# When the target is not classical: the second moment of $S(q,\omega)$

Three frequency moments of the dynamic structure factor, $M_n=\int_{-\infty}^{\infty}\omega^n S(q,\omega)\,d\omega$, open this guide:

$$M_0=S(q),\qquad M_1=\frac{\hbar q^2}{2m},\qquad M_2\simeq\frac{q^2k_BT}{m}.$$

The first defines the static structure factor. The second holds for velocity-independent forces. The third also assumes that the atoms move classically. You will find the step where that assumption enters, derive the first correction, and evaluate it for a model of molten copper wiring.

## 1. Conventions

The target is a homogeneous, isotropic liquid of $N$ atoms of mass $m$ in thermal equilibrium, and $\beta=1/k_BT$. Take $\mathbf q\neq0$ along $z$ and define

$$\rho=\sum_k e^{-iqz_k},\qquad \rho^\dagger=\sum_k e^{iqz_k}.$$

With energies $E_a$, Boltzmann weights $p_a$ and $\omega_{ba}=(E_b-E_a)/\hbar$,

$$S(q,\omega)=\frac1N\sum_{a,b}p_a\,|\langle b|\rho^\dagger|a\rangle|^2\,\delta(\omega-\omega_{ba}).$$

Positive $\omega$ means that the target gains energy. The potential energy $U$ depends on positions alone and is smooth enough for the moments used below to be finite.

> **Predict.** Exchange the labels $a$ and $b$. How is $S(q,-\omega)$ related to $S(q,\omega)$?

The exchange replaces $p_a$ by $p_b=p_ae^{-\beta\hbar\omega}$ and reverses $\mathbf q$. Isotropy removes the effect of the reversal, so

$$S(q,-\omega)=e^{-\beta\hbar\omega}S(q,\omega).$$

This is detailed balance. Setting $\hbar\to0$ at fixed $\omega$ makes the spectrum even in $\omega$.

## 2. The first moment does not need classical motion

A time derivative multiplies a matrix element of $\rho^\dagger$ between $a$ and $b$ by $i\omega_{ba}$. The two orderings of $\rho$ and $\dot\rho^\dagger$ therefore give $iM_1$ and $-iM_1$ per atom, and

$$M_1=\frac{1}{2iN}\langle[\rho,\dot\rho^\dagger]\rangle .$$

Since $U$ commutes with $\rho^\dagger$, the derivative comes from the kinetic energy:

$$\dot\rho^\dagger=\frac{iq}{2}\sum_k\left(v_ke^{iqz_k}+e^{iqz_k}v_k\right),$$

where $v_k=p_k/m$ is the $z$ component of velocity.

> **Predict.** Use $[e^{-iqz_k},v_k]=(\hbar q/m)e^{-iqz_k}$. Does the temperature survive in the commutator?

It does not. Each atom contributes $i\hbar q^2/m$, a pure number times the identity operator, which gives $M_1=\hbar q^2/2m$. No expansion in $\hbar$ was made.

## 3. Where the classical assumption enters

Split the spectrum with the help of its odd combination,

$$A(\omega)=S(q,\omega)-S(q,-\omega)=(1-e^{-y})S(q,\omega),\qquad y=\beta\hbar\omega .$$

The even half is

$$\tfrac12[S(q,\omega)+S(q,-\omega)]=\tfrac12\coth(y/2)\,A(\omega).$$

> **Predict.** Which half determines $M_2$, and which determines $M_1$?

The factor $\omega^2$ selects the even half, and the factor $\omega$ selects the odd one. Hence $\int\omega A\,d\omega=2M_1$, and

$$M_2=\frac12\int\omega^2\coth(y/2)A(\omega)\,d\omega .$$

Now introduce the weight

$$w(\omega)=\frac{\omega A(\omega)}{2M_1}.$$

It is non-negative, because $\omega$ and $1-e^{-\beta\hbar\omega}$ have the same sign, and its integral is 1. Writing one factor $\omega$ as $y/(\beta\hbar)$ gives

$$M_2=\frac{q^2k_BT}{m}\int w(\omega)\,\frac y2\coth\frac y2\,d\omega .$$

Here is the assumption. The classical rule replaces $(y/2)\coth(y/2)$ by 1, its value at $y=0$. It treats every frequency that carries weight as if its quantum were small compared with $k_BT$.

## 4. Keep the next term

> **Predict.** Will the first correction raise or lower $M_2$? Will it be linear or quadratic in $\hbar\omega/k_BT$?

The partial-fraction series answers both questions:

$$\frac y2\coth\frac y2=1+\sum_{n=1}^{\infty}\frac{2y^2}{y^2+4\pi^2n^2}.$$

Every term of the sum is non-negative and even in $y$. Dropping $y^2$ from each denominator cannot lower a term. Since $\sum_{n\ge1} n^{-2}=\pi^2/6$,

$$1\le\frac y2\coth\frac y2\le1+\frac{y^2}{12}.$$

The upper expression is also the expansion through order $y^2$. To average it, we need the mean of $\omega^2$ with weight $w$. The integral $\int\omega^3A\,d\omega$ equals $2M_3$, so this mean is $M_3/M_1$. Therefore

$$1\le\frac{M_2}{q^2k_BT/m}\le1+\frac{(\beta\hbar)^2}{12}\frac{M_3}{M_1}.$$

The correction raises $M_2$, and its leading form is quadratic. What remains is the third moment.

## 5. The frequency that sets the correction

The argument of Section 2, with two more time derivatives, gives

$$M_3=\frac{1}{2iN}\langle[\dot\rho,\ddot\rho^\dagger]\rangle .$$

> **Predict.** The correction already carries $\hbar^2$. How accurately must $M_3/M_1$ be known?

Its leading order in $\hbar$ suffices. Replace the commutator by $i\hbar$ times the Poisson bracket

$$\{F,G\}=\sum_k\left(\frac{\partial F}{\partial z_k}\frac{\partial G}{\partial p_k}-\frac{\partial F}{\partial p_k}\frac{\partial G}{\partial z_k}\right),$$

and take the average over the classical canonical distribution. With the acceleration $a_k=-(1/m)\,\partial U/\partial z_k$, the classical derivatives are

$$\dot\rho=-iq\sum_kv_ke^{-iqz_k},\qquad
\ddot\rho^\dagger=\sum_k(iqa_k-q^2v_k^2)e^{iqz_k}.$$

Their bracket is

$$\{\dot\rho,\ddot\rho^\dagger\}=\frac{3q^4}{m}\sum_kv_k^2+\frac{q^2}{m^2}\sum_{j,k}\frac{\partial^2U}{\partial z_j\partial z_k}e^{iq(z_j-z_k)}-\frac{iq^3}{m}\sum_ka_k .$$

In equilibrium the mean acceleration vanishes and $\langle v_k^2\rangle=k_BT/m$. Dividing $M_3$ by $M_1$ defines a squared frequency $\omega_L^2(q)$:

$$\omega_L^2=\frac{3q^2k_BT}{m}+\frac{1}{Nm}\sum_{j,k}\left\langle\frac{\partial^2U}{\partial z_j\partial z_k}e^{iq(z_j-z_k)}\right\rangle .$$

The first part comes from thermal motion and the second from the forces. The corrected sum rule is

$$\boxed{M_2=\frac{q^2k_BT}{m}\left[1+\frac1{12}\left(\frac{\hbar\omega_L(q)}{k_BT}\right)^2+\dots\right]}$$

The dots stand for higher orders in $\hbar$.

## 6. Check it on a solvable target

Put one atom in a harmonic well of frequency $\Omega$, centred at the origin. Inversion symmetry now takes the place of isotropy in detailed balance.

> **Predict.** What is $\omega_L^2$ for this target?

The second derivative of $U$ is $m\Omega^2$, so $\omega_L^2=3q^2k_BT/m+\Omega^2$.

An independent route starts from $\dot\rho^\dagger=ie^{iqz}(qv+\hbar q^2/2m)$. The squared length of this operator acting on the thermal states is

$$M_2=q^2\langle v^2\rangle+\left(\frac{\hbar q^2}{2m}\right)^2,\qquad
\langle v^2\rangle=\frac{\hbar\Omega}{2m}\coth\frac{\hbar\Omega}{2k_BT}.$$

Expanding through $\hbar^2$ gives

$$M_2=\frac{q^2k_BT}{m}\left[1+\frac{1}{12}\left(\frac{\hbar\Omega}{k_BT}\right)^2+\frac{\hbar^2q^2}{4mk_BT}+\dots\right].$$

The two corrections are the force part and the thermal part of the boxed formula. The thermal part is the squared recoil frequency in another form.

## 7. A model copper melt

Consider a model monatomic liquid with atomic mass 63.546 amu, that of copper, at 1400 K. Let its forces be pairwise, with potential $\phi(r)$. For number density $n$ and pair distribution $g(r)$, the force part of $\omega_L^2$ becomes

$$\omega_F^2(q)=\frac nm\int g(r)\,\frac{\partial^2\phi}{\partial z^2}\,[1-\cos(qz)]\,d^3r .$$

To evaluate it, assume that $Z$ neighbours on a spherical shell of radius $r_0$ carry the whole integral, with $\phi'(r_0)=0$ and $\phi''(r_0)=\kappa$. On the shell, $z=r_0\mu$ and $\partial^2\phi/\partial z^2=\kappa\mu^2$, where $\mu$ is the cosine of the angle to $\mathbf q$. Define $\Omega_E^2=Z\kappa/3m$ and $x=qr_0$. The angular average is then

$$\omega_F^2=3\Omega_E^2\int_0^1\mu^2[1-\cos(x\mu)]\,d\mu
=\Omega_E^2\left[1-\frac{3\sin x}{x}-\frac{6\cos x}{x^2}+\frac{6\sin x}{x^3}\right].$$

> **Predict.** What happens to the relative correction as $q\to0$?

The bracket tends to $3x^2/10$, so both parts of $\omega_L^2$ vanish as $q^2$. The relative correction vanishes as $q^2$ too. In this limit $\omega_L$ is proportional to $q$, the form of a sound-like mode.

Take the assumed values $\hbar\Omega_E=$ 20 meV and $r_0=$ 0.25 nm. The thermal part of the relative correction is $\hbar^2q^2/(4mk_BT)$, and the force part is $(\hbar\omega_F/k_BT)^2/12$.

| $q$ (nm⁻¹) | $\hbar\omega_L$ (meV) | Thermal part (%) | Force part (%) | Total (%) |
|---:|---:|---:|---:|---:|
| 5 | 13.3 | 0.00341 | 0.0978 | 0.101 |
| 10 | 23.2 | 0.0136 | 0.293 | 0.307 |
| 20 | 26.1 | 0.0545 | 0.335 | 0.389 |
| 30 | 21.3 | 0.123 | 0.138 | 0.260 |

For comparison, $k_BT$ is 121 meV. The total stays below 1 % at all four wavenumbers.

> **Predict.** The thermal part grows as $q^2$. Must the total grow from each row to the next?

It need not, because the cosine in the shell average makes the force part oscillate. Between the last two rows the force part falls by more than the thermal part rises. Of the four totals, the one at 20 nm⁻¹ is the largest.

Wavenumber $q$ varies continuously in the plot of the total correction and its two parts, with the atomic mass of copper, $T=$ 1400 K, $\hbar\Omega_E=$ 20 meV and $r_0=$ 0.25 nm held fixed. The total peaks between the table rows at 10 and 20 nm⁻¹, then falls with the force part. It rises again towards the right edge, where both parts are growing.

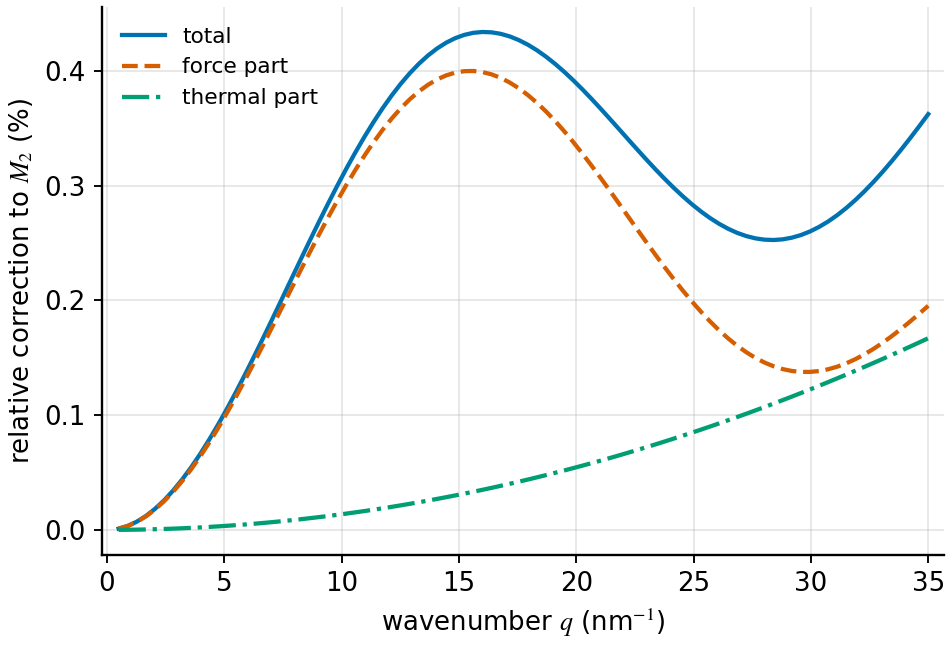

You can also read the correction as a temperature error. Someone who infers a temperature from the classical rule, $T_{\rm cl}=mM_2/(k_Bq^2)$, obtains

$$T_{\rm cl}-T=\frac T{12}\left(\frac{\hbar\omega_L}{k_BT}\right)^2$$

to this order. At 20 nm⁻¹ the model melt appears too hot by 5.45 K. These values belong to the model with its assumed shell and frequency. The positive sign follows from the bound in Section 4.